\section*{The parametric threshold of an in-plane film when the precession need not be uniform}

A voltage that modulates the perpendicular anisotropy of an in-plane magnetized film at twice its resonance frequency makes the uniform precession unstable once the amplitude $\delta H_k$ of the anisotropy field reaches
\begin{equation}
\delta H_0 = 2\alpha\,(2H+M_{\rm eff})\sqrt{\frac{H+M_{\rm eff}}{H}} .
\label{eq:uniform}
\end{equation}
Here $H$ is the in-plane field, $M_{\rm eff}$ the effective easy-plane field and $\alpha\ll1$ the Gilbert damping. Reading Eq.~\eqref{eq:uniform} as the threshold of the film assumes that \emph{the uniform precession is the first motion to become unstable}. We locate this assumption in the derivation, drop it, and find the first correction. Answer each question before you read on.

\subsection*{Model and conventions}

The film fills $0<z<d$ and is unbounded in $x$ and $y$. Its magnetization is $M_s\mathbf m$, with a unit vector $\mathbf m$ that is taken to be independent of $z$. The field $H>0$ points along $x$. Units are SI, and a field $H$ is quoted as $\mu_0H$ in millitesla.

The energy has four parts: the Zeeman energy, the dipolar energy, an exchange energy $A|\nabla\mathbf m|^2$ per volume, and an interface anisotropy $-K_sm_z^2$ per area. The last acts as a field $H_km_z$ along $z$, with
\begin{equation}
H_k=\frac{2K_s}{\mu_0M_sd},\qquad M_{\rm eff}=M_s-H_k\ge0 .
\end{equation}
We measure time by $\tau=\gamma\mu_0t$, where $\gamma>0$ is the gyromagnetic ratio, so that frequencies and rates have the unit of a field. With a dot for $\partial/\partial\tau$, the Landau--Lifshitz--Gilbert equation reads
\begin{equation}
\dot{\mathbf m}=-\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},
\label{eq:llg}
\end{equation}
and $\alpha$ is taken to be the same at all wavelengths. The voltage adds $\delta H_k\cos2\Omega_p\tau$ to $H_k$, equally at every point of the film.

\subsection*{The threshold of one mode}

Consider a small standing wave with in-plane wave vector $\mathbf k$,
\begin{equation}
m_x\simeq1,\qquad m_y=u(\tau)\cos\mathbf k\cdot\mathbf r,\qquad m_z=v(\tau)\cos\mathbf k\cdot\mathbf r .
\end{equation}
Write the transverse components of the unmodulated effective field as $-(H_1-H)m_y$ and $-(H_2-H)m_z$. This defines the in-plane stiffness field $H_1$ and the out-of-plane stiffness field $H_2$, both taken to be positive. For $k=0$ they are $H_1=H$ and $H_2=H+M_{\rm eff}$; for $k\neq0$ we compute them below. To first order in $u$ and $v$, Eq.~\eqref{eq:llg} becomes
\begin{equation}
\dot u=-\left(H_2-\delta H_k\cos2\Omega_p\tau\right)v-\alpha\dot v,\qquad
\dot v=H_1u+\alpha\dot u .
\label{eq:linear}
\end{equation}

\begin{quote}
\textbf{Predict.} At $M_{\rm eff}=0$ the uniform precession is circular, because $H_1=H_2$. Can the modulation still pump it?
\end{quote}

It can, since it changes $H_2$ and leaves $H_1$ alone. To find the rate, treat $\delta H_k$ as being of order $\alpha$ and keep first order. The damping terms in Eq.~\eqref{eq:linear} then become $-\alpha H_1u$ and $-\alpha H_2v$. The complex amplitude $c=\sqrt{H_1}\,u+i\sqrt{H_2}\,v$ obeys
\begin{equation}
\dot c=(i\Omega-\Gamma)c-\frac{\alpha}{2}(H_1-H_2)c^*
+\delta H_k\sqrt{\frac{H_1}{H_2}}\;\frac{c-c^*}{2i}\cos2\Omega_p\tau ,
\end{equation}
with the frequency and decay rate
\begin{equation}
\Omega=\sqrt{H_1H_2},\qquad \Gamma=\frac{\alpha}{2}(H_1+H_2).
\end{equation}
Put $c=Ce^{i\Omega_p\tau}$ and average over one period at fixed $C$. The damping term in $c^*$ and the pump term in $c$ oscillate and average to zero. In the pump term in $c^*$, the product $e^{-2i\Omega_p\tau}\cos2\Omega_p\tau$ has the mean $1/2$. Hence
\begin{equation}
\dot C=(i\Delta-\Gamma)C+iGC^*,\qquad
G=\frac{\delta H_k}{4}\sqrt{\frac{H_1}{H_2}},\qquad \Delta=\Omega-\Omega_p .
\label{eq:slow}
\end{equation}
The averaging presumes that $\Gamma$, $G$ and $|\Delta|$ are small compared with $\Omega_p$, and we confine ourselves to this principal parametric resonance. Equation~\eqref{eq:slow} and its complex conjugate have solutions proportional to $e^{\lambda\tau}$, with
\begin{equation}
\lambda=-\Gamma\pm\sqrt{G^2-\Delta^2}.
\label{eq:growth}
\end{equation}
A resonant mode, $\Delta=0$, grows when $G>\Gamma$. Its threshold is therefore
\begin{equation}
\delta H_{\rm th}=2\alpha\,(H_1+H_2)\sqrt{\frac{H_2}{H_1}} .
\label{eq:mode}
\end{equation}
Inserting the stiffness fields of $k=0$ gives Eq.~\eqref{eq:uniform}, which at $M_{\rm eff}=0$ has the finite value $4\alpha H$.

\subsection*{Where the assumption enters}

\begin{quote}
\textbf{Predict.} Which step needed the precession to be uniform?
\end{quote}

It was the last one, the insertion of $k=0$. The modulation multiplies $m_z$ by a factor that is independent of position, so it pumps a standing wave of any $\mathbf k$, and Eq.~\eqref{eq:mode} holds for each resonant wave. The threshold of the film is the lowest of these thresholds.

Abbreviate the uniform stiffness fields as $a=H$ and $b=H+M_{\rm eff}$, and keep the pump at twice the uniform resonance, $\Omega_p=\sqrt{ab}$. By Eq.~\eqref{eq:growth}, a mode with fixed detuning needs $G>|\Delta|$ however small the damping is, while the threshold of a resonant mode is proportional to $\alpha$. To leading order in $\alpha$, the competitors of the uniform mode are thus the waves with
\begin{equation}
H_1H_2=ab .
\label{eq:resonance}
\end{equation}

\begin{quote}
\textbf{Predict.} Among modes of equal frequency, does the one with the larger or the smaller $H_2$ become unstable first?
\end{quote}

Eliminating $H_1$ between Eqs.~\eqref{eq:mode} and \eqref{eq:resonance} gives
\begin{equation}
\delta H_{\rm th}=\frac{2\alpha}{\sqrt{ab}}\left(ab+H_2^2\right),\qquad
\frac{\delta H_{\rm th}}{\delta H_0}=\frac{ab+H_2^2}{b\,(a+b)} .
\label{eq:ratio}
\end{equation}
The smaller $H_2$ wins. The assumption is therefore equivalent to the statement that no resonant wave has $H_2<b$.

\subsection*{The stiffness fields of a wave}

Exchange contributes the field $D\nabla^2\mathbf m$, with
\begin{equation}
D=\frac{2}{\mu_0M_s}\,A ,
\end{equation}
and so adds $Dk^2$ to both stiffness fields.

For the dipolar field, start from a sheet of magnetic charge $\sigma\cos\mathbf k\cdot\mathbf r$ at height $z'$. Its scalar potential is $(\sigma/2k)\,e^{-k|z-z'|}\cos\mathbf k\cdot\mathbf r$, which solves Laplace's equation off the sheet and gives the normal field the jump required by the charge. The component $m_z$ puts charges $\pm M_sm_z$ on the two faces. Their field along $z$, averaged over the thickness, is
\begin{equation}
-\frac{M_sm_z}{2d}\int_0^d\left(e^{-kz}+e^{-k(d-z)}\right)dz=-M_s(1-P)\,m_z,\qquad
P=1-\frac{1-e^{-kd}}{kd}.
\end{equation}
The component $m_y$ produces the volume charge $-M_s\,\partial m_y/\partial y$. With $\varphi$ the angle between $\mathbf k$ and the $x$ axis, adding up the sheets gives the averaged field along $y$,
\begin{equation}
-M_sm_y\sin^2\varphi\;\frac{k}{2d}\int_0^d\!\!\int_0^d e^{-k|z-z'|}\,dz'\,dz=-M_sP\,m_y\sin^2\varphi .
\end{equation}
The $y$ field of $m_z$ and the $z$ field of $m_y$ are odd about the midplane and average to zero. The dipolar field along $x$ is of first order and exerts a torque of second order. The effective field thus has the form used in Eq.~\eqref{eq:linear}, with
\begin{equation}
H_1=a+Dk^2+M_sP\sin^2\varphi,\qquad H_2=b+Dk^2-M_sP .
\label{eq:stiff}
\end{equation}

\begin{quote}
\textbf{Predict.} The interface anisotropy is tuned until $M_{\rm eff}$ nearly vanishes. Does the dipolar term in $H_2$ vanish with it?
\end{quote}

It does not. The anisotropy field is independent of $k$, so it cancels the demagnetizing field at $k=0$ and leaves the term $-M_sP$ at full strength. For $kd\ll1$ we have $P\simeq kd/2$: the dipolar term lowers $H_2$ linearly in $k$, while exchange raises it quadratically. Their sum is lowest at the wave number $k_0$, where it equals $-H_d$:
\begin{equation}
k_0=\frac{M_sd}{4D}=\frac{\mu_0M_s^2d}{8A},\qquad
H_d=Dk_0^2=\frac{M_sk_0d}{4}.
\label{eq:scales}
\end{equation}
With $\kappa=k/k_0$, Eq.~\eqref{eq:stiff} becomes
\begin{equation}
H_1=a+H_d\left(\kappa^2+2\kappa\sin^2\varphi\right),\qquad
H_2=b+H_d\left(\kappa^2-2\kappa\right).
\label{eq:scaled}
\end{equation}
We take $H_d<H$, which keeps $H_2$ positive at every $\kappa$. For $\kappa>2$ both stiffness fields exceed their uniform values, so all resonant waves have $\kappa\le2$. The condition $k_0d\ll1$ therefore justifies the linear form of $P$ for them.

\subsection*{The first correction}

\begin{quote}
\textbf{Predict.} Is the wave vector of the first unstable wave parallel or perpendicular to the field?
\end{quote}

Insert Eq.~\eqref{eq:scaled} into the resonance condition~\eqref{eq:resonance} and keep the first order in $H_d/H$:
\begin{equation}
b\left(\kappa^2+2\kappa\sin^2\varphi\right)+a\left(\kappa^2-2\kappa\right)=0 .
\end{equation}
One solution is the uniform mode, $\kappa=0$. The other is
\begin{equation}
\kappa=\frac{2\,(a-b\sin^2\varphi)}{a+b},
\end{equation}
which is positive for $\sin^2\varphi<a/b$. Since $b\ge a$, it does not exceed 1, and on $0\le\kappa\le1$ the field $H_2$ falls as $\kappa$ grows. The lowest threshold belongs to the largest $\kappa$, which occurs at $\varphi=0$: the wave vector is parallel to the field. For this wave
\begin{equation}
\kappa=\frac{2a}{a+b},\qquad H_2-b=-\frac{4ab}{(a+b)^2}\,H_d .
\end{equation}
A resonant wave with $H_2<b$ exists, so the assumption fails in the unbounded film. By Eq.~\eqref{eq:ratio}, a small change of $H_2$ changes the threshold by the fraction $2(H_2-b)/(a+b)$. In the limit $\alpha\to0$ at fixed $H$, $M_{\rm eff}$ and $H_d$, and to first order in $H_d/H$, the threshold of the film is
\begin{equation}
\delta H_{\rm th}=\delta H_0\,(1-\eta),\qquad
\eta=\frac{8H_d\,H\,(H+M_{\rm eff})}{(2H+M_{\rm eff})^3}.
\label{eq:result}
\end{equation}

\begin{quote}
\textbf{Predict.} At fixed $H$, does compensation make $\eta$ larger or smaller?
\end{quote}

The derivative of $b/(a+b)^3$ with respect to $b$ is $(a-2b)/(a+b)^4$, which is negative for $b\ge a$. Thus $\eta$ is largest at full compensation, where $\eta=H_d/H$.

\subsection*{Its size in a nearly compensated film}

Take a model of a CoFeB/MgO stack with the assumed parameters $M_s=$ 1200 kA/m, $d=$ 1.2 nm, $A=$ 20 pJ/m and $\alpha=$ 0.01, and an assumed $g$ factor of 2 in $\gamma=g\mu_B/\hbar$. Assume further that the interface anisotropy leaves $\mu_0M_{\rm eff}=$ 10 mT out of $\mu_0M_s=$ 1508 mT, and apply $\mu_0H=$ 50 mT. All the numbers that follow belong to this model.

The uniform resonance lies at 1.53 GHz and the pump at 3.07 GHz. The ratio $\Gamma/\Omega=$ 0.010 is small, as the averaging requires. Equation~\eqref{eq:uniform} gives $\mu_0\,\delta H_0=$ 2.41 mT.

Equation~\eqref{eq:scales} gives $k_0d=$ 0.016 and $\mu_0H_d=$ 6.14 mT. The dip in $H_2$ is the fraction 0.0041 of $M_s$, but the fraction 0.12 of $H$. Equation~\eqref{eq:result} then lowers the threshold by $\eta=$ 11.1\,\%.

\begin{quote}
\textbf{Predict.} What equation replaces $\kappa=2a/(a+b)$ if all orders in $H_d/H$ are kept?
\end{quote}

At $\varphi=0$, Eq.~\eqref{eq:scaled} gives $H_1H_2-ab=H_d\,\kappa\,q(\kappa)$, so the resonant wave solves the cubic
\begin{equation}
q(\kappa)=H_d\,\kappa^2(\kappa-2)+(a+b)\kappa-2a=0 .
\label{eq:cubic}
\end{equation}
The slope of $q$ is at least $a+b-4H_d/3$, which is positive, so there is one real root. Because $q(0)=-2a$ and $q(1)=M_{\rm eff}-H_d$, this root lies between 0 and 1 when $M_{\rm eff}>H_d$, as it is here. Turning $\mathbf k$ away from the field raises $H_1$ and leaves $H_2$ unchanged, so no wave with a larger $\kappa$ is resonant. The root therefore again marks the lowest threshold.

The root is $\kappa=$ 0.963, a wavelength of 481 nm. Equation~\eqref{eq:ratio} gives $\mu_0\,\delta H_{\rm th}=$ 2.16 mT, a reduction of 10.6\,\%, so the first-order formula slightly overstates the effect. Solving Eq.~\eqref{eq:resonance} at $\varphi=0$ with the unexpanded $P$ of Eq.~\eqref{eq:stiff} gives a reduction of 10.5\,\%.

To convert the thresholds into voltages, let a voltage $V$ across an oxide of thickness $t_{\rm ox}$ change $K_s$ by $\xi V/t_{\rm ox}$. The voltage amplitude is then
\begin{equation}
V=\frac{\mu_0M_sd\,t_{\rm ox}}{2\xi}\,\delta H_k .
\end{equation}
With the assumed values $t_{\rm ox}=$ 2 nm and $\xi=$ 50 fJ/(V\,m), the uniform mode needs 69.4 mV, and the wave found from the cubic needs 62.1 mV. Between these two amplitudes the linear equations give a growing standing wave and a decaying uniform mode.

The first-order reduction $\eta$ of Eq.~\eqref{eq:result} is compared in the figure with the reduction $1-\delta H_{\rm th}/\delta H_0$ found from the cubic, as $M_{\rm eff}$ is varied at fixed $\mu_0H=$ 50 mT and $\mu_0H_d=$ 6.14 mT, in the limit $\alpha\to0$ and with the pump kept at twice the uniform resonance. Both are only about 0.09\,\% without interface anisotropy, at the right edge, and rise to several percent once $M_{\rm eff}$ is comparable to $H$. The curves separate only near compensation, where at $\mu_0M_{\rm eff}=$ 10 mT the first-order formula gives 11.1\,\% and the cubic 10.6\,\%.

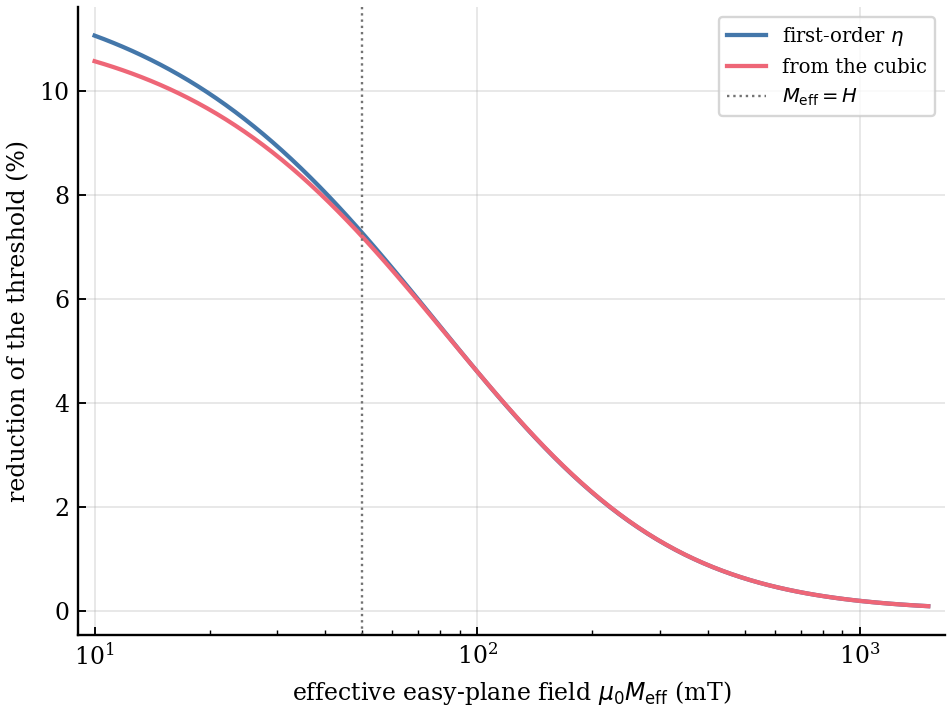

The table varies $M_{\rm eff}$ through $K_s$, with the other parameters fixed and the pump kept at twice the uniform resonance. Its last row has no interface anisotropy. The last two columns count resonant waves alone, so they give the reductions in the limit $\alpha\to0$.

\begin{center}
\begin{tabular}{cccc}
\hline
$\mu_0M_{\rm eff}$ (mT) & $\mu_0\,\delta H_0$ (mT) & first-order $\eta$ (\%) & reduction from the cubic (\%)\\
\hline
10 & 2.41 & 11.1 & 10.6\\
30 & 3.29 & 8.94 & 8.75\\
100 & 6.93 & 4.60 & 4.60\\
1508 & 180 & 0.0920 & 0.0921\\
\hline
\end{tabular}
\end{center}

Going from the last row to the first lowers the uniform threshold by a factor of 74.5 .

\begin{quote}
\textbf{Predict.} At full compensation, does a stronger field close the gap between the two thresholds?
\end{quote}

To leading order in $\alpha$ and in $H_d/H$, it shrinks the relative gap and leaves the absolute gap unchanged. For $M_{\rm eff}=0$, Eq.~\eqref{eq:result} reads
\begin{equation}
\delta H_{\rm th}=4\alpha\,(H-H_d).
\end{equation}
For an unbounded film magnetized uniformly across its thickness, in the limit $\alpha\to0$ at fixed $H$, with $k_0d\ll1$ and $H_d\ll H$, the assumption of uniform precession thus overestimates the threshold at compensation by $4\alpha H_d$. This leading term is independent of the field, and in the model film it is 0.246 mT.